# Appendix: Closest approach in a Coulomb collision at a given deflection

## A.1 Premises and conventions

A projectile of mass $M_1$, charge $Z_1e$ and laboratory kinetic energy $E=\tfrac12M_1v^2$ collides with a target of mass $M_2$ and charge $Z_2e$. Here $e$ is the elementary charge, and $Z_1$ and $Z_2$ are positive. The derivation rests on four premises, which define its range of validity.

1. Both partners are point particles that obey Newton's nonrelativistic equations of motion.
2. At every separation $r$ they interact through the unscreened repulsive Coulomb potential, which in SI units is
$$V(r)=\frac{k}{r},\qquad k=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}. \tag{A1}$$
3. No other force acts, and no energy passes into internal excitation or radiation, so the collision is elastic.
4. Long before the collision, at infinite separation, the target is at rest and the projectile has speed $v$. The impact parameter $p$ is the perpendicular distance between the target and the projectile's line of motion in that limit.

In Gaussian units $k=Z_1Z_2e^2$, and the equations written in terms of $k$ keep their form.

The centre-of-mass deflection $\Theta$ is the angle between the initial and the final relative velocity. The laboratory deflection $\theta$ is the angle between the initial and the final velocity of the projectile. Both are unsigned and at most $\pi$, and angles are in radians unless marked as degrees. The closest approach $r_0$ is the smallest distance between the two particles during the collision. The aim is to express $r_0$ and $p$ through $\Theta$.

## A.2 Reduction to a radial equation

Let $\mathbf r_1$ and $\mathbf r_2$ be the positions of projectile and target, and let $\mathbf r=\mathbf r_1-\mathbf r_2$. With dots for time derivatives, premises 1 to 3 give

$$M_1\ddot{\mathbf r}_1=\frac{k\,\mathbf r}{r^3},\qquad M_2\ddot{\mathbf r}_2=-\frac{k\,\mathbf r}{r^3}.$$

The sum of these equations shows that the total momentum is constant. The centre of mass therefore moves along the incident direction with the constant speed $M_1v/(M_1+M_2)$. Dividing each equation by its mass and subtracting the second from the first gives

$$\mu\,\ddot{\mathbf r}=\frac{k\,\mathbf r}{r^3},\qquad \mu=\frac{M_1M_2}{M_1+M_2}. \tag{A2}$$

The relative motion is thus that of one particle of reduced mass $\mu$ repelled from a fixed origin. By premise 4 this particle arrives with speed $v$ and impact parameter $p$.

The scalar product of (A2) with $\dot{\mathbf r}$ shows that $\tfrac12\mu|\dot{\mathbf r}|^2+k/r$ is constant. Its value, taken at infinite separation, is the centre-of-mass energy

$$E_c=\tfrac12\mu v^2=\frac{M_2}{M_1+M_2}\,E. \tag{A3}$$

We define the length $d$ as the separation at which the potential energy equals $E_c$:

$$d=\frac{k}{E_c}=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0E}\,\frac{M_1+M_2}{M_2}. \tag{A4}$$

The vector product of $\mathbf r$ with (A2) vanishes, so the angular momentum $\mu\,\mathbf r\times\dot{\mathbf r}$ is constant as well, with the initial magnitude $\mu vp$. For $p>0$ the orbit lies in the plane through the origin perpendicular to this vector; for $p=0$ it lies on a line through the origin. In plane polar coordinates $(r,\varphi)$, oriented so that $\varphi$ does not decrease with time, the two conservation laws read

$$r^2\dot\varphi=vp,\qquad \tfrac12\mu\left(\dot r^2+r^2\dot\varphi^2\right)+\frac{k}{r}=E_c. \tag{A5}$$

Inserting $\dot\varphi=vp/r^2$ into the second law and dividing by $E_c$ eliminates the angle:

$$\frac{\dot r^2}{v^2}=g(r),\qquad g(r)=1-\frac{d}{r}-\frac{p^2}{r^2}. \tag{A6}$$

## A.3 The turning point at given impact parameter

The derivative $g'(r)=d/r^2+2p^2/r^3$ is positive, and $g$ rises from $-\infty$ at the origin to 1 at infinity. Hence $g$ has a single positive zero. Since $\dot r^2$ cannot be negative, the particle cannot pass inside this zero.

The radial component of (A2), combined with the first law in (A5), gives

$$\ddot r=\frac{k}{\mu r^2}+\frac{v^2p^2}{r^3}=\tfrac12v^2g'(r)>0.$$

The radial velocity therefore increases steadily from $-v$, passes through zero once, and tends to $+v$ as the particles separate. The separation is smallest at the instant when $\dot r=0$, so $r_0$ is the zero of $g$. Multiplying $g(r_0)=0$ by $r_0^2$ gives

$$r_0^2-d\,r_0-p^2=0. \tag{A7}$$

The roots of this quadratic have the product $-p^2$ and the sum $d$, so one is positive and the other is not. The positive root is

$$r_0=\frac d2\,(1+\eta),\qquad \eta=\sqrt{1+\frac{4p^2}{d^2}}\;\ge 1. \tag{A8}$$

For $p=0$ this gives $r_0=d$, which identifies $d$ as the head-on distance of closest approach. In that case the relative velocity reverses along the line of incidence, and $\Theta=\pi$.

## A.4 The deflection at given impact parameter

Now take $p>0$ and measure $\varphi$ from the radius through the turning point. Dividing $\dot\varphi$ from (A5) by $\dot r$ from (A6) gives

$$\frac{d\varphi}{dr}=\pm\frac{p}{r^2\sqrt{g(r)}},$$

with the minus sign on the incoming branch and the plus sign on the outgoing branch. At equal $r$ the two branches have opposite polar angles, so the orbit is symmetric about the axis $\varphi=0$. It runs from $-\varphi_0$ to $+\varphi_0$, where

$$\varphi_0=\int_{r_0}^{\infty}\frac{p\,\mathrm dr}{r^2\sqrt{g(r)}}=\int_0^{1/r_0}\frac{p\,\mathrm du}{\sqrt{1-ud-p^2u^2}}. \tag{A9}$$

The second form follows from the substitution $u=1/r$. Completing the square in the radicand gives

$$1-ud-p^2u^2=1+\frac{d^2}{4p^2}-\left(pu+\frac{d}{2p}\right)^2 .$$

By (A8) the first two terms on the right add up to $(\eta d/2p)^2$. We therefore introduce the variable

$$w=\frac1\eta\left(1+\frac{2p^2u}{d}\right),$$

in terms of which

$$1-ud-p^2u^2=\left(\frac{\eta d}{2p}\right)^2\left(1-w^2\right),\qquad p\,\mathrm du=\frac{\eta d}{2p}\,\mathrm dw.$$

The lower limit $u=0$ corresponds to $w=1/\eta$. At the upper limit the radicand vanishes and $w$ is positive, so $w=1$. The factors $\eta d/2p$ cancel, leaving

$$\varphi_0=\int_{1/\eta}^{1}\frac{\mathrm dw}{\sqrt{1-w^2}}=\arccos\frac1\eta,\qquad 0<\varphi_0<\frac\pi2. \tag{A10}$$

If the integration is stopped at a finite $r$, the same substitution gives $\cos\varphi=w$. This is the equation of the orbit,

$$\frac1r=\frac{d}{2p^2}\,(\eta\cos\varphi-1), \tag{A11}$$

a branch of a hyperbola of eccentricity $\eta$.

To obtain $\Theta$, note that the transverse velocity $r\dot\varphi=vp/r$ vanishes at infinite separation, so the initial and final velocities are radial. The particle enters from the polar angle $-\varphi_0$ and moves inward, so its initial velocity points along the polar angle $\pi-\varphi_0$. Its final velocity points outward along $\varphi_0$. The angle between the two directions is

$$\Theta=\pi-2\varphi_0. \tag{A12}$$

Consequently $\sin(\Theta/2)=\cos\varphi_0$, and (A10) becomes

$$\sin\frac\Theta2=\frac1\eta. \tag{A13}$$

## A.5 Closest approach and impact parameter at given deflection

Since $\Theta/2$ lies between 0 and $\pi/2$, its cotangent is positive, and (A13) gives $\cot(\Theta/2)=\sqrt{\eta^2-1}$. By the definition of $\eta$ in (A8), this square root equals $2p/d$. Solving for $p$, and inserting $\eta=1/\sin(\Theta/2)$ into the expression for $r_0$ in (A8), we obtain the result:

$$\boxed{\;r_0=\frac d2\left[1+\frac{1}{\sin(\Theta/2)}\right],\qquad p=\frac d2\cot\frac\Theta2\;} \tag{A14}$$

At $\Theta=\pi$ these formulas give $r_0=d$ and $p=0$, the head-on case of Section A.3. They therefore hold on the whole interval $0<\Theta\le\pi$.

The relation for $p$ also follows from the momentum balance, without evaluating (A9). The initial and final relative momenta both have magnitude $\mu v$ and enclose the angle $\Theta$. Their difference has magnitude $2\mu v\sin(\Theta/2)$ and points along the symmetry axis. It equals the time integral of the force component $k\cos\varphi/r^2$ along that axis. With $\mathrm dt=r^2\,\mathrm d\varphi/(vp)$ from (A5), the separation cancels:

$$2\mu v\sin\frac\Theta2=\frac{k}{vp}\int_{-\varphi_0}^{\varphi_0}\cos\varphi\,\mathrm d\varphi=\frac{2k}{vp}\cos\frac\Theta2 .$$

The last step uses (A12). Because $k/(\mu v^2)=d/2$, solving for $p$ reproduces the second formula in (A14).

## A.6 Consequences

**Scaling and monotonicity.** At fixed $\Theta$ both lengths are proportional to $d$, and hence to $Z_1Z_2/E_c$. At fixed $d$ their derivatives are

$$\frac{\partial r_0}{\partial\Theta}=-\frac d4\,\frac{\cos(\Theta/2)}{\sin^2(\Theta/2)},\qquad \frac{\partial p}{\partial\Theta}=-\frac{d}{4\sin^2(\Theta/2)}.$$

Both are negative for $0<\Theta<\pi$. Each deflection thus belongs to a single impact parameter and a single closest approach, and $d$ is the smallest separation attainable at the given energy.

**Difference of the two lengths.** Subtracting the formulas in (A14) and using the identity $(1-\cos a)/\sin a=\tan(a/2)$ gives

$$r_0-p=\frac d2\left(1+\tan\frac\Theta4\right). \tag{A15}$$

The difference grows from $d/2$ in the limit $\Theta\to0$ to $d$ at $\Theta=\pi$. Since $p$ diverges as $\Theta\to0$, the ratio $r_0/p$ tends to 1 in that limit.

**Energy at the turning point.** The fraction of $E_c$ stored as potential energy at closest approach is

$$\frac{V(r_0)}{E_c}=\frac{d}{r_0}=\frac{2\sin(\Theta/2)}{1+\sin(\Theta/2)}. \tag{A16}$$

By (A7) the remaining fraction is $p^2/r_0^2$. It is the kinetic energy of the transverse motion, whose speed at the turning point is $vp/r_0$.

**Nearly head-on collisions.** Put $\Theta=\pi-\delta$, so that $\sin(\Theta/2)=\cos(\delta/2)$ and $\cot(\Theta/2)=\tan(\delta/2)$. Expanding (A14) in powers of $\delta$ gives

$$\frac{r_0}{d}=1+\frac{\delta^2}{16}+O(\delta^4),\qquad \frac pd=\frac\delta4+O(\delta^3). \tag{A17}$$

The impact parameter departs from its head-on value in first order in $\delta$, and the closest approach in second order.

The closest approach levels off at $d$ as the collision becomes head-on, while the impact parameter falls to zero with a finite slope. The figure shows both lengths from (A14) against $\Theta$ in units of $d$, so the curves hold for any charges, masses and energy. The leading terms (A17), with $\delta=\pi-\Theta$ in radians, follow them closely near $\Theta=\pi$ and fall increasingly below them at smaller deflections.

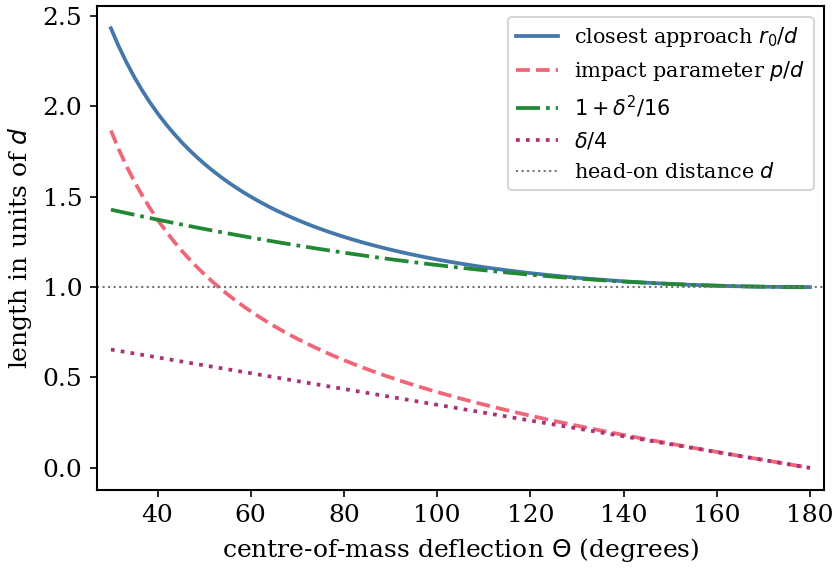

## A.7 Conversion to the laboratory angle

Let $x=M_1/M_2$, and take the projectile to be lighter than the target, so that $x<1$. The projectile's laboratory velocity is the velocity of the centre of mass, of magnitude $xv/(1+x)$, plus $1/(1+x)$ times the relative velocity. After the collision its components along and across the incident direction are

$$v_\parallel=v\,\frac{x+\cos\Theta}{1+x},\qquad v_\perp=v\,\frac{\sin\Theta}{1+x}. \tag{A18}$$

The definition of $\theta$ requires $v_\parallel\sin\theta=v_\perp\cos\theta$, which rearranges to $\sin(\Theta-\theta)=x\sin\theta$. In the triangle formed by the two added velocities and their sum, $\Theta-\theta$ is the angle opposite the centre-of-mass velocity. For $x<1$ that side is shorter than the other added velocity, so the angle is acute and the principal branch of the arcsine applies:

$$\Theta=\theta+\arcsin(x\sin\theta). \tag{A19}$$

The separation of the particles is the same in both frames. Equations (A4), (A19) and (A14), used in that order, therefore give $r_0$ and $p$ from laboratory quantities.

The derivative of (A19) is $1+x\cos\theta/\sqrt{1-x^2\sin^2\theta}$, which is positive for $x<1$, so $\Theta$ increases with $\theta$. The backward hemisphere $\pi/2\le\theta\le\pi$ begins where $v_\parallel=0$. There $\cos\Theta=-x$ and $\sin^2(\Theta/2)=(1+x)/2$. By (A14) and the monotonicity shown in Section A.6, every collision that sends the projectile into this hemisphere satisfies

$$d\le r_0\le\frac d2\left(1+\sqrt{\frac{2}{1+x}}\right),\qquad 0\le p\le\frac d2\sqrt{\frac{1-x}{1+x}}. \tag{A20}$$

## A.8 Numerical illustration: 2 MeV He on Si at backward angles

Take a $^4$He projectile of energy $E$ = 2 MeV and a $^{28}$Si target, treated as free point charges under premises 1 to 4. The given charge numbers are $Z_1$ = 2 and $Z_2$ = 14, and the given masses are $M_1$ = 4.0026 amu and $M_2$ = 27.9769 amu.

The mass ratio is $x$ = 0.1431, and (A1) gives $k$ = 40.32 MeV fm. By (A3) the centre-of-mass energy is $E_c$ = 1.750 MeV. The head-on distance (A4) is then $d$ = 23.04 fm. For each chosen laboratory angle, (A19) gives $\Theta$, and (A14) gives the two lengths.

| $\theta$ (degrees) | $\Theta$ (degrees) | $p$ (fm) | $r_0$ (fm) | $r_0/d$ |
|---|---|---|---|---|
| 90 | 98.23 | 9.98 | 26.76 | 1.1614 |
| 120 | 127.12 | 5.73 | 24.39 | 1.0584 |
| 150 | 154.10 | 2.65 | 23.34 | 1.0130 |
| 170 | 171.42 | 0.86 | 23.08 | 1.0014 |
| 180 | 180 | 0 | 23.04 | 1 |

The first and last rows are the bounds (A20). Across the backward hemisphere the impact parameter falls from 9.98 fm to zero, while the closest approach exceeds $d$ by at most 16.1 %.

At $\theta$ = 170° the centre-of-mass deflection falls short of $\pi$ by $\delta$ = 0.1497 rad. The quadratic term of (A17) puts $r_0$ above $d$ by 0.1400 %, and the full formula (A14) by 0.1404 %. A helium ion scattered through this angle has an impact parameter of 0.86 fm and comes within $r_0$ = 23.08 fm of the silicon nucleus. At that point, by (A16), 99.86 % of the centre-of-mass energy is stored as potential energy.